# Miller exponent from a power-law ionisation coefficient

## Statement

Let electrons and holes in a reverse-biased junction have equal impact-ionisation coefficients that follow a power of the local field strength $E$,

$$\alpha=\beta=CE^{n},\qquad C>0,\quad n>1. \tag{1}$$

Let the diode be either a one-sided abrupt junction whose depleted layer stays inside the lightly doped side up to breakdown, or a fully depleted p-i-n layer with uniform field. For these two structures, under the premises listed below, the multiplication factor $M$ of the photocurrent has the Miller form

$$1-\frac1M=\left(\frac{V}{V_B}\right)^{s},\qquad V<V_B. \tag{2}$$

Here $V=U+V_{bi}$ is the **total** potential drop across the depleted layer, the sum of the applied reverse bias $U\ge 0$ and the built-in voltage $V_{bi}$. The total drop at breakdown is $V_B$, so the applied breakdown bias is $U_B=V_B-V_{bi}$. The Miller exponent $s$ and the breakdown values depend on the field profile:

| Structure | Exponent $s$ | Peak field at breakdown $E_B$ | Total drop at breakdown $V_B$ |
|---|---|---|---|
| One-sided abrupt junction | $(n+1)/2$ | $[(n+1)g/C]^{1/(n+1)}$ | $E_B^2/(2g)$ |
| Fully depleted p-i-n layer with uniform field | $n$ | $(Cd)^{-1/n}$ | $E_Bd$ |

In the table $d$ is the thickness of the undoped layer and $g=qN/\varepsilon$ is the magnitude of the field gradient in the abrupt junction. The symbol $q$ denotes the elementary charge, $N$ the doping density of the lightly doped side, and $\varepsilon=\varepsilon_r\varepsilon_0$ the static permittivity along the field.

## Premises and conventions

1. **Geometry.** The diode is planar, laterally uniform, at a fixed temperature and in a steady state. The depleted layer occupies $0\le x\le W$, with the p side at $x=0$ and the n side at $x=W$. The field points towards $-x$, and $E(x)\ge0$ is its magnitude. Electrons therefore drift towards $+x$ and holes towards $-x$.

2. **Local ionisation.** An electron travelling a distance $dx$ creates on average $\alpha\,dx$ electron–hole pairs, and a hole creates $\beta\,dx$. Both coefficients are set by the field at that point. Equation (1) holds with the same $C$ and $n$ at every field strength in the layer.

3. **Sources and losses.** Primary carriers enter through the edges of the layer or are generated inside it by light, at a rate $G(x)$ per unit volume. There is no recombination, trapping, tunnelling or thermal generation in the layer.

4. **Space charge.** The charge in the layer is that of fully ionised, uniformly distributed dopants, and the charge of the moving carriers is omitted from Gauss's law. The layer consists of one material with constant permittivity. Its spontaneous polarisation is uniform, has zero divergence and so adds no charge inside the layer.

5. **Contacts.** The heavily doped regions, written p⁺ and n⁺, are depleted to zero depth. They carry no potential drop and contribute no ionisation. There is no series resistance, and $V_{bi}$ is a constant smaller than $V_B$. The total drop is thus

$$V=U+V_{bi}=\int_0^W E(x)\,dx. \tag{3}$$

## Proof

### Step 1. Multiplication in terms of the ionisation integral

Let $\Phi_e(x)$ be the electron flux towards $+x$ and $\Phi_h(x)$ the hole flux towards $-x$, both counted as non-negative numbers of particles per unit area and time. Pairs are created at the rate $\alpha\Phi_e+\beta\Phi_h+G$ per unit volume. Each pair adds one carrier to each flux, and by premise 3 none is lost. Each flux grows along its own direction of travel, so the continuity equations are

$$\frac{d\Phi_e}{dx}=\alpha\Phi_e+\beta\Phi_h+G,\qquad -\frac{d\Phi_h}{dx}=\alpha\Phi_e+\beta\Phi_h+G. \tag{4}$$

Subtracting the second equation from the first gives $d(\Phi_e+\Phi_h)/dx=0$. The total flux $\Phi=\Phi_e+\Phi_h$ is therefore independent of position, and the current density has magnitude $q\Phi$.

With $\alpha=\beta$ the two ionisation terms combine into $\alpha\Phi$, and the first of equations (4) becomes

$$\frac{d\Phi_e}{dx}=\alpha(x)\,\Phi+G(x).$$

Since $\Phi$ is constant, integration across the layer gives

$$\Phi_e(W)-\Phi_e(0)=\Phi I+\int_0^W G\,dx,\qquad I\equiv\int_0^W\alpha\,dx. \tag{5}$$

The dimensionless quantity $I$ is the ionisation integral. The fluxes fixed from outside are those that enter the layer: $\Phi_e(0)$ on the p side and $\Phi_h(W)$ on the n side. The outgoing electron flux is $\Phi_e(W)=\Phi-\Phi_h(W)$. Inserting this in (5) and collecting the terms in $\Phi$ gives

$$\Phi\,(1-I)=\Phi_e(0)+\Phi_h(W)+\int_0^W G\,dx\equiv\Phi_0. \tag{6}$$

The right-hand side $\Phi_0$ is the primary flux, which would flow at the same bias if there were no ionisation. The multiplication factor is defined as $M=\Phi/\Phi_0$, so that

$$1-\frac1M=I=C\int_0^W E(x)^n\,dx. \tag{7}$$

The three sources enter (6) through their sum. For equal coefficients, $M$ is thus the same for electron injection, for hole injection and for any profile of absorption within the layer.

As $I$ approaches 1 from below, $M$ diverges. For $I\ge1$ and $\Phi_0>0$, equation (6) has no finite positive solution for $\Phi$. Breakdown is accordingly defined by

$$I(V_B)=1. \tag{8}$$

It remains to find $I$ as a function of $V$ for each structure.

### Step 2. The one-sided abrupt junction

Take a p⁺ region adjoining an n-type region of donor density $N$, thick enough that the depleted layer stays inside it up to breakdown. The $x$ component of the field is $-E$, so Gauss's law reads $dE/dx=-qN/\varepsilon=-g$. The field vanishes at the depletion edge $x=W$, which gives the triangular profile

$$E(x)=g\,(W-x),\qquad E_m=E(0)=gW,$$

with peak field $E_m$. By (3) the total drop is the area of this triangle, $V=gW^2/2$. Hence

$$W=\sqrt{\frac{2}{g}}\,\sqrt{V},\qquad E_m=\sqrt{2gV}. \tag{9}$$

In (7) change the variable from $x$ to $E$, using $dx=-dE/g$. The field runs from $E_m$ at $x=0$ to zero at $x=W$, so

$$I=\frac{C}{g}\int_0^{E_m}E^n\,dE=\frac{C\,E_m^{\,n+1}}{(n+1)\,g}=\frac{C\,(2gV)^{(n+1)/2}}{(n+1)\,g}. \tag{10}$$

This increases steadily from zero without bound, so condition (8) has a single solution:

$$E_B=\left[\frac{(n+1)g}{C}\right]^{1/(n+1)},\qquad V_B=\frac{E_B^2}{2g}=\frac12\left(\frac{n+1}{C}\right)^{2/(n+1)}g^{-(n-1)/(n+1)}. \tag{11}$$

Because $I(V_B)=1$, the integral may be written as $I(V)/I(V_B)$. All factors in (10) that are independent of voltage cancel in this ratio, and (7) becomes

$$1-\frac1M=\left(\frac{V}{V_B}\right)^{(n+1)/2}. \tag{12}$$

This is (2) with $s=(n+1)/2$. For an n⁺ region adjoining a lightly doped p-type region the field profile is the mirror image. Mirroring changes neither (3) nor (7), so the same result holds with $N$ the acceptor density.

### Step 3. The fully depleted p-i-n layer

Take an undoped layer of thickness $d$ between p⁺ and n⁺ regions. By premise 5 the depleted width is $W=d$ at every bias. The layer contains no charge, so Gauss's law makes the field uniform, and (3) gives $E=V/d$. The ionisation integral is

$$I=C\left(\frac Vd\right)^{n}d=C\,d^{\,1-n}\,V^{n}. \tag{13}$$

Condition (8) yields

$$E_B=(Cd)^{-1/n},\qquad V_B=E_Bd=C^{-1/n}\,d^{\,(n-1)/n}. \tag{14}$$

Dividing (13) by its value at $V_B$ gives

$$1-\frac1M=\left(\frac{V}{V_B}\right)^{n}, \tag{15}$$

which is (2) with $s=n$. This completes the proof. ∎

## Consequences

### Why the exponents differ

In both structures the field profile keeps its shape as the bias changes. Therefore $V\propto E_mW$ and $I\propto E_m^nW$, with constant factors set by the shape. If the width grows as $W\propto V^{\gamma}$, the peak field grows as $E_m\propto V^{1-\gamma}$, and

$$s=n(1-\gamma)+\gamma=n-(n-1)\gamma. \tag{16}$$

The p-i-n layer has $\gamma=0$, and the abrupt junction has $\gamma=1/2$ by (9). Widening lowers the exponent because $I$ is linear in the width but of power $n>1$ in the field.

By (2), a plot of $\ln(1-1/M)$ against $\ln V$ is a straight line of slope $s$. The ionisation exponent follows from that slope as $n=2s-1$ for the abrupt junction and as $n=s$ for the p-i-n layer.

### Passage from one exponent to the other

Let an n-type layer of donor density $N$ and thickness $d$ lie between p⁺ and n⁺ regions. By (9) the depletion edge reaches the n⁺ region at the punch-through drop $V_P=gd^2/2$. Suppose that this happens before breakdown. For $V>V_P$ the field falls linearly from $E_m$ at $x=0$ to $E_d$ at $x=d$. Gauss's law gives $E_m-E_d=gd$, and (3) gives $\tfrac12(E_m+E_d)=V/d$, so

$$E_m=\frac Vd+\frac{gd}{2},\qquad E_d=\frac Vd-\frac{gd}{2}.$$

The change of variable used in (10) now gives

$$I=\frac{C\left(E_m^{\,n+1}-E_d^{\,n+1}\right)}{(n+1)\,g},\qquad \frac{dI}{dV}=\frac{C\left(E_m^{\,n}-E_d^{\,n}\right)}{gd},$$

where the derivative uses $dE_m/dV=dE_d/dV=1/d$. Define the local exponent $\sigma=d\ln I/d\ln V$ and the field ratio $r=E_d/E_m=(V-V_P)/(V+V_P)$. Substituting $V=E_m(1+r)d/2$ leads to

$$\sigma=\frac{n+1}{2}\,\frac{(1+r)(1-r^{n})}{1-r^{n+1}}. \tag{17}$$

At punch-through $r=0$ and $\sigma=(n+1)/2$. As the doping tends to zero at fixed $V$, the ratio $r$ tends to 1. L'Hôpital's rule then gives $(1-r^n)/(1-r^{n+1})\to n/(n+1)$, so $\sigma\to n$. The two Miller exponents are thus the end values of one function. Since these values differ, $\sigma$ varies with bias in a doped layer beyond punch-through. Full depletion by itself is therefore insufficient for $s=n$, which is why the statement also requires a uniform field.

### Gain near breakdown

Write $\delta=1-V/V_B$. The binomial series gives

$$\frac1M=1-(1-\delta)^s=s\delta\left[1-\frac{s-1}{2}\,\delta+O(\delta^2)\right],$$

and inverting the bracket yields

$$M=\frac{1}{s\delta}+\frac{s-1}{2s}+O(\delta). \tag{18}$$

For the sensitivity to bias, differentiate $M=1/(1-I)$ with $dI/dV=sI/V$. This gives $dM/dV=sM^2I/V$. Since $MI=M-1$,

$$\frac{d\ln M}{d\ln V}=s\,(M-1). \tag{19}$$

For $n>1$ the abrupt junction has the smaller exponent. At equal $V/V_B<1$ it therefore has the larger value of $(V/V_B)^s$ and the larger gain. At equal gain, its logarithmic sensitivity (19) is smaller than that of the p-i-n layer by the factor $(n+1)/(2n)$.

### Bias as a fraction of the applied breakdown bias

If the applied bias is $U=fU_B$ with $0\le f<1$, the total drop is $V=f(V_B-V_{bi})+V_{bi}$. The ratio that enters (2) is then

$$\frac{V}{V_B}=f+(1-f)\,\frac{V_{bi}}{V_B}. \tag{20}$$

For $V_{bi}>0$ this exceeds $f$, so using $f$ in place of $V/V_B$ underestimates the gain.

## Numerical illustration: a GaN avalanche photodiode

Consider a model photodiode of wurtzite GaN with the field along the c axis, biased at 95 per cent of its applied breakdown bias. The static relative permittivity along c is $\varepsilon_r$ = 10.4 (compiled value at room temperature, Ioffe Institute).

The remaining parameters are assumed. The ionisation coefficients are assumed equal and are written as $\alpha=\beta=\alpha_0(E/E_0)^n$, so that $C=\alpha_0/E_0^n$. The assumed values are $n$ = 7 and $\alpha_0$ = 10⁴ cm⁻¹ at $E_0$ = 3 MV/cm, with an assumed built-in voltage of 3 V. Two designs are compared: an abrupt junction with an assumed donor density of 5 × 10¹⁷ cm⁻³, and a p-i-n diode with an assumed layer thickness of 300 nm. The results belong to this model and are not measured properties of GaN.

In terms of $\alpha_0$ and $E_0$, the breakdown fields (11) and (14) are

$$E_B=E_0\left[\frac{(n+1)g}{\alpha_0E_0}\right]^{1/(n+1)}\quad\text{(abrupt)},\qquad E_B=E_0\,(\alpha_0d)^{-1/n}\quad\text{(p-i-n)}.$$

These fix $V_B$ and $U_B$. Equation (20) with $f$ = 0.95 then gives $V/V_B$, and (2) gives the gain.

| Quantity | Abrupt junction | p-i-n layer |
|---|---|---|
| Miller exponent $s$ | 4 | 7 |
| Peak field at breakdown $E_B$ (MV/cm) | 4.44 | 3.56 |
| Depleted width at breakdown (nm) | 511 | 300 |
| Total drop at breakdown $V_B$ (V) | 113.5 | 106.9 |
| Applied breakdown bias $U_B$ (V) | 110.5 | 103.9 |
| Operating bias $U$ (V) | 105.0 | 98.7 |
| Ratio $V/V_B$ | 0.9513 | 0.9514 |
| Ionisation integral $(V/V_B)^s$ | 0.819 | 0.706 |
| **Gain $M$** | **5.53** | **3.40** |
| Two-term expansion (18) | 5.51 | 3.37 |
| Sensitivity $d\ln M/d\ln V$ from (19) | 18.1 | 16.8 |

Using $f$ in place of $V/V_B$ would give the lower gains 5.39 and 3.31. With the built-in voltage included, the model photodiode at 95 per cent of its applied breakdown bias multiplies the primary photocurrent by 5.53 as an abrupt junction and by 3.40 as a p-i-n diode.

The bias fraction $f=U/U_B$ is varied in the figure, which shows the gain (2) and its two-term expansion (18) for the abrupt junction ($s$ = 4) and the p-i-n layer ($s$ = 7), with all other parameters as above. The abrupt junction has the larger gain throughout, and both gains rise steeply as $f$ approaches 1. The expansion falls below the full result at low bias but follows it closely near breakdown, including the marked operating point $f$ = 0.95.

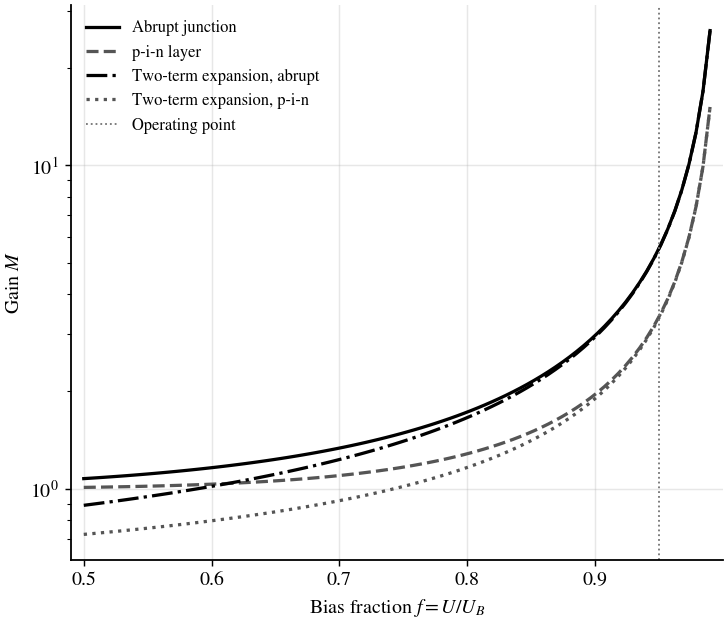

